APPENDIX. FIRST-ORDER HYDROGEN DESORPTION PEAK AND THE BARRIER ERROR FROM ITS PREFACTOR

1. Statement and conventions

Let θ be the number of hydrogen pairs per surface dimer on Ge(100). In the model a pair leaves as one H₂ molecule, with the first-order rate constant

h(T) = ν exp(−E/kBT).

Here E > 0 is the desorption barrier per pair, ν > 0 the prefactor and kB Boltzmann's constant. Both E and ν are independent of temperature and coverage. The sample is heated linearly, T = T₀ + bt with b > 0, from a coverage θ₀ > 0. The peak temperature Tp is the temperature at which the desorption rate r = −dθ/dt is largest, and the ramp starts below it, 0 < T₀ < Tp.

Two results follow.

(R1) The peak satisfies E/(kBTp²) = (ν/b) exp(−E/kBTp), independently of θ₀.

(R2) If E is inferred from fixed Tp and b, a small change d ln ν of the prefactor used in the analysis changes the inferred barrier by

dE = kBTp d ln ν / (1 + kBTp/E).

A prefactor set too high therefore gives a barrier that is too high.

2. First derivation: rate equation and implicit differentiation

2a. The peak. The first-order law is dθ/dt = −h(T)θ. Since dT = b dt,

dθ/dT = −h(T)θ/b.

Separating the variables and integrating from T₀ to T gives

θ(T) = θ₀ exp[−(1/b) ∫ h(T′) dT′], with T′ running from T₀ to T.

The rate is r = hθ, so its logarithm is

ln(r/ν) = ln θ₀ − E/(kBT) − (1/b) ∫ h(T′) dT′.

The initial coverage enters as an additive constant. Differentiation removes it:

d ln r/dT = E/(kBT²) − (ν/b) exp(−E/kBT).

As T goes from zero to infinity, the first term falls steadily from infinity to zero, while the subtracted term rises steadily from zero to ν/b. The two are equal at one temperature. Below it ln r rises, and above it ln r falls, so this temperature is the maximum. Setting the derivative to zero gives (R1).

2b. The prefactor error. Multiply (R1) by Tp, rearrange and take logarithms:

ln(E/kBTp) + E/(kBTp) = ln(νTp/b).

The left side increases strictly with E and covers all real values, so each choice of ν gives one barrier. Hold Tp and b fixed and differentiate:

dE/E + dE/(kBTp) = d ln ν.

Collecting the terms in dE,

dE (1/E + 1/kBTp) = d ln ν.

Multiplying by kBTp and dividing by 1 + kBTp/E gives (R2).

3. Second derivation: counting departures and comparing two barriers

3a. The peak. Consider N₀ hydrogen pairs present at the start. A pair still present at time t leaves during the next short time dt with probability h dt. Divide the ramp into intervals of equal duration δ, and let Hₙ be the time integral of h over interval n. A pair present at the start of that interval leaves within it with probability

qₙ = 1 − exp(−Hₙ).

Let Sₙ be the probability that a pair survives to the start of interval n. The expected number of departures in the interval is Nₙ = N₀Sₙqₙ, and Sₙ₊₁ = Sₙ(1 − qₙ). Hence

Nₙ₊₁/Nₙ = qₙ₊₁(1 − qₙ)/qₙ.

The initial number N₀ has cancelled. The later interval has more departures than the earlier one when this ratio exceeds 1. Dividing the inequality qₙ₊₁(1 − qₙ) > qₙ by the positive product qₙqₙ₊₁ turns it into

1/qₙ − 1/qₙ₊₁ > 1.

Now let δ tend to zero. For small H,

1/(1 − exp(−H)) = 1/H + 1/2 + H/12 + O(H³).

The constants 1/2 cancel in the difference, and the terms in H/12 contribute a difference that vanishes with δ. What remains is

1/Hₙ − 1/Hₙ₊₁ = (Hₙ₊₁ − Hₙ)/(HₙHₙ₊₁).

Here Hₙ₊₁ − Hₙ = (dh/dt)δ² + O(δ³), and HₙHₙ₊₁ = h²δ² + O(δ³). The limit is (dh/dt)/h², which equals −dτ/dt for the instantaneous lifetime τ = 1/h. Departures become more frequent while −dτ/dt > 1 and less frequent once −dτ/dt < 1. The peak lies where the lifetime shortens by one second per second:

−dτ/dt = 1.

With τ = (1/ν) exp(E/kBT) and dT/dt = b,

−dτ/dt = [bE/(kBT²)] (1/ν) exp(E/kBT).

This expression decreases steadily with T from infinity to zero, so it passes through 1 once. Setting it equal to 1 at Tp and multiplying by (ν/b) exp(−E/kBTp) gives (R1).

3b. The prefactor error. Write x = E/(kBTp). The peak condition becomes

x exp(x) = νTp/b.

Let x₁ belong to the prefactor ν, and x₂ to the prefactor fν with f > 0, at the same Tp and b. Dividing the second condition by the first gives

(x₂/x₁) exp(x₂ − x₁) = f.

With D = x₂ − x₁ this reads

D + ln(1 + D/x₁) = ln f.

No smallness of the error has been assumed. For y > −1 the logarithm obeys y/(1 + y) ≤ ln(1 + y) ≤ y. Put y = D/x₁, for which y/(1 + y) = D/x₂. Then

D(1 + 1/x₂) ≤ ln f ≤ D(1 + 1/x₁),

and therefore

ln f/(1 + 1/x₁) ≤ D ≤ ln f/(1 + 1/x₂).

These bounds hold for f above and below 1. Because x exp(x) is continuous and strictly increasing for x > 0, x₂ tends to x₁ as f tends to 1. Dividing the bounds by ln f, with the inequalities reversed when ln f is negative, shows that D/ln f tends to 1/(1 + 1/x₁). Multiplication by kBTp gives (R2).

The lower bound also fixes the sign of the error made by applying (R2) to a finite factor f: the linear estimate kBTp ln f/(1 + kBTp/E) does not exceed the true shift kBTpD. It understates the increase for f > 1 and overstates the size of the decrease for f < 1.

4. Worked values for a model of H on Ge(100)

Take a peak at Tp = 570 K, a heating rate of 2 K/s and an assumed prefactor ν = 10¹³ s⁻¹. The barrier below belongs to this model, since it rests on the assumed prefactor.

The solution of x exp(x) = νTp/b is x = W(νTp/b), where W is the principal branch of the Lambert function. It gives

E/(kBTp) = 32.12,
kBTp = 49.12 meV,
E = 1.578 eV.

By (R1) the lifetime at the peak temperature is τ = kBTp²/(bE) = 8.87 s.

Now change the prefactor by a factor of 10 in either direction, keeping Tp and b fixed. The finite relation of section 3b and the linear estimate (R2) give these barrier shifts:

Prefactor multiplied by 10: finite shift 109.80 meV, linear estimate 109.69 meV.
Prefactor divided by 10: finite shift −109.56 meV, linear estimate −109.69 meV.

In both cases the finite shift lies above the linear estimate, as the lower bound requires. The upward shift is 6.96 percent of the model barrier.

The inferred barrier rises almost in a straight line with the logarithm of the prefactor, and more steeply for a higher peak temperature. The curves show E = kBTp W(νTp/b) for peak temperatures of 470 K, 570 K and 670 K, with the heating rate held at 2 K/s. The vertical line marks the assumed prefactor of 10¹³ s⁻¹.

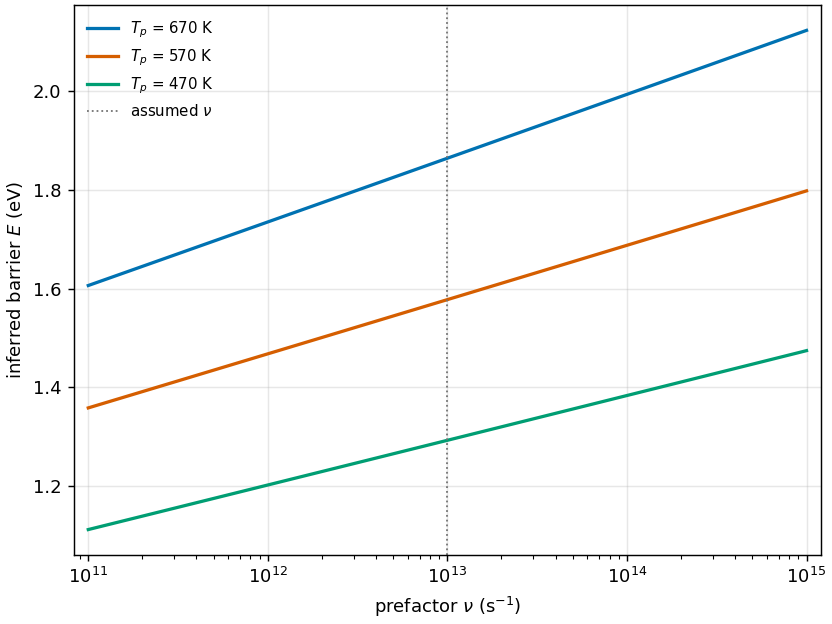

5. What each route assumes

Both routes assume a linear ramp that starts below Tp, a barrier and prefactor independent of temperature and coverage, and no readsorption. Both identify the peak with the maximum of the desorption rate itself, without a delay between desorption and detection. For the prefactor error, both hold Tp and b fixed.

The first route assumes that the coverage is a continuous, differentiable quantity whose total loss rate is proportional to θ. It makes no statement about individual hydrogen pairs. Its error formula comes from a derivative and therefore refers to an infinitesimal change of ln ν.

The second route assumes that each surviving pair has the same departure probability per unit time, h, whatever its past. Its peak is that of the expected number of departures. Expected numbers add even when departures are correlated, so joint statistical independence of the pairs is not required. Its error relation holds for any positive factor f, and (R2) appears as the limit f → 1.